## Question

I melt an In-implanted Si surface with a laser, and it resolidifies at $V=$ 3 m/s. Up to which In fraction $C_0$ does the front stay planar, without cells?

My model has no diffusion in the solid, a uniform temperature held fixed in time, and infinitely fast atomic attachment. Partition follows dilute continuous growth without solute drag:

$$k=\frac{k_e+v}{1+v},\quad v=\frac{V}{V_D},\qquad |m|=M\left[1-k+k\ln\frac{k}{k_e}\right].$$

All material parameters are assumed: $k_e=$ 0.0005, $V_D=$ 10 m/s, liquid diffusivity $D=$ 2 × 10⁻⁸ m²/s, capillary coefficient $\Gamma=$ 1.5 × 10⁻⁷ K m and $M=$ 500 K per unit atom fraction.

## Answer

With infinitely fast attachment, no $C_0>0$ gives a stable planar front in this model. Adding an attachment undercooling $\beta V_n$ with $\beta>0$, where $V_n$ is the local normal velocity, gives a nonzero limit.

### A wrong attempt: $k$ frozen

**This attempt reaches a wrong conclusion.** Let $z$ point into the liquid. The flat front has liquid-side concentration $C_L=C_0/k$ and $C=C_0+(C_L-C_0)e^{-Vz/D}$. At the interface,

$$V_nC_L(1-k)=-D\,\partial_nC,\qquad T_I=T_m-|m|C_L-\Gamma\kappa,$$

with curvature $\kappa>0$ for a bump into the liquid.

Displace the front by $\zeta\propto e^{iqx+\sigma t}$. The solute disturbance decays as $e^{-pz}$. Define $a=qD/V$, $s=\sigma D/V^2$ and $u=pD/V-1$. Diffusion then requires $u(1+u)=a^2+s$.

*Keep $k$ and $|m|$ at their values for the mean velocity.* Linearising gives

$$s=u-Aa^2(u+k),\qquad A=\frac{\Gamma Vk}{D|m|C_0(1-k)},$$

or, after eliminating $s$ on the left,

$$u^2+Aa^2u+(Ak-1)a^2=0.$$

A growing mode needs $\mathrm{Re}\,u>0$, which is impossible for $Ak\ge1$. Hence the claimed limit is

$$C_f=\frac{\Gamma V(k_e+v)^2}{D|m|(1-k_e)(1+v)},$$

which is 0.143 at.% here. "Every front below $C_f$ stays planar."

### The symptom

For a flat front, $T_I=T_m-|m|C_0/k$. With $k'=dk/dV$, the stated $k(V)$ and $|m|(V)$ give

$$\frac{dT_I}{dV}=\frac{C_0M(1-k)k'}{k^2}>0.$$

At $C_0=C_f/2$ this slope is 0.304 K s/m. Frozen coefficients give zero slope, so the attempt has changed the interface law.

### The faulty line

The fault is the italicised line. A moving disturbance has $\delta V_n=\sigma\zeta$, so $\delta k=k'\sigma\zeta$ and $\delta|m|=|m|'\sigma\zeta$. Both vanish at $\sigma=0$, but stability also depends on modes with $\sigma\ne0$.

### The mended derivation

Add $-\beta V_n$ to $T_I$, with $\beta\ge0$. Let $c_I$ be the change in liquid concentration at the displaced front, and $g=VC_L(1-k)/D$. The linearised conditions are

$$c_I[Dp-V(1-k)]=\sigma\zeta C_L(1-k-Vk')-g\zeta(Dp-V),$$

$$|m|c_I=-\Gamma q^2\zeta-(\beta+C_L|m|')\sigma\zeta.$$

Eliminating $c_I$ yields

$$s[R+B(u+k)]=u-Aa^2(u+k),$$

$$R=\frac1{1+v},\qquad B=\frac{V(\beta+C_L|m|')}{|m|C_L(1-k)}.$$

**Flat disturbances.** For $a=0$ and $u\ne0$, this becomes $(1+u)[R+B(u+k)]=1$. The left side rises without bound from $R+Bk$ at $u=0$, so a growing root exists if $R+Bk<1$. Stability therefore requires $R+Bk\ge1$, which is equivalent to

$$C_0\le C_{\rm flat}=\frac{\beta V_D(k_e+v)^2(1+v)}{M(1-k_e)^2}.$$

**All wavelengths.** Using $s+a^2=u+u^2$, rewrite the dispersion relation as

$$u^2+(R+Bk-1)s+(Ak-1)a^2+Bsu+Aa^2u=0.$$

- Suppose $R+Bk\ge1$ and $Ak\ge1$. A growing mode has $\mathrm{Re}\,s>0$ and $\mathrm{Re}\,u>0$, and $\mathrm{Im}\,s=(1+2\,\mathrm{Re}\,u)\,\mathrm{Im}\,u$. Thus $\mathrm{Re}(s/u)>0$. After division by $u$, the first term has a positive real part and no other term has a negative one, so the sum cannot vanish.
- Suppose $Ak<1$. At $s=0$ and small $a>0$, the left side is negative. It becomes positive for large real $u$, so a growing root exists.

No disturbance grows exactly when

$$\boxed{C_0\le\min(C_f,\,C_{\rm flat})}$$

### Size of the error at 3 m/s

For your $\beta=0$, $C_{\rm flat}=0$: the attempt claims 0.143 at.%, while the mended limit is zero. Since $B$ is then independent of $C_0$, a flat disturbance grows by a factor $e$ while the front advances 125 nm, at any $C_0>0$.

With an assumed $\beta=$ 10 K s/m instead, $C_{\rm flat}=$ 2.35 at.%. This exceeds $C_f$, so the limit is $C_f$ and the frozen-$k$ error in the limit is zero. That agreement requires $\beta\ge$ 0.608 K s/m at this velocity.

The In fraction $C_0$ at each of the two limits is plotted against $\beta$ for $V=$ 3 m/s, with $k_e$, $V_D$, $D$, $\Gamma$ and $M$ held at their assumed values. The planar front is stable only below both lines. $C_{\rm flat}$ rises from zero and sets the limit up to the crossing at $\beta=$ 0.608 K s/m, beyond which $C_f$ sets it.

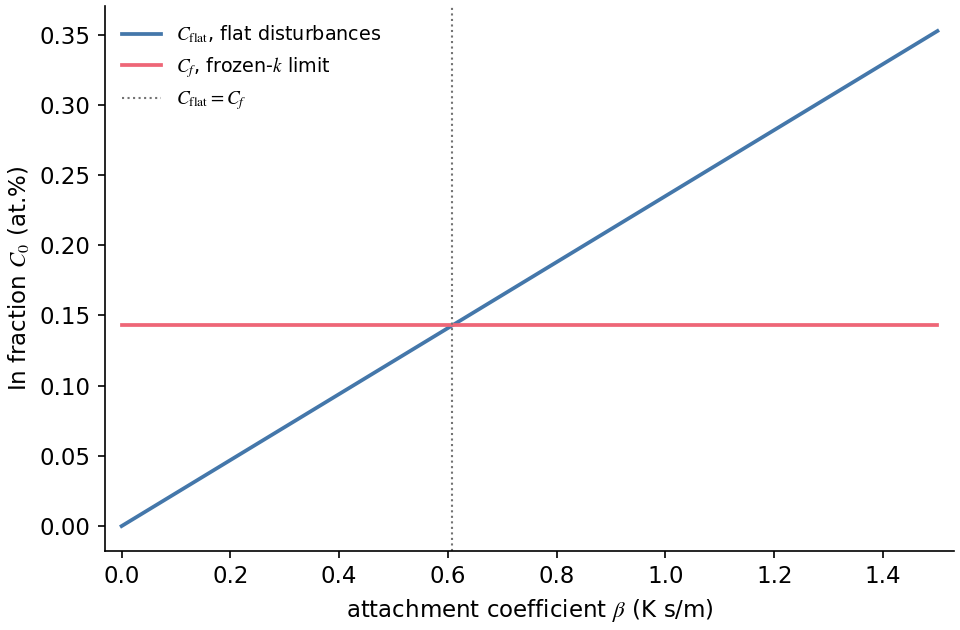

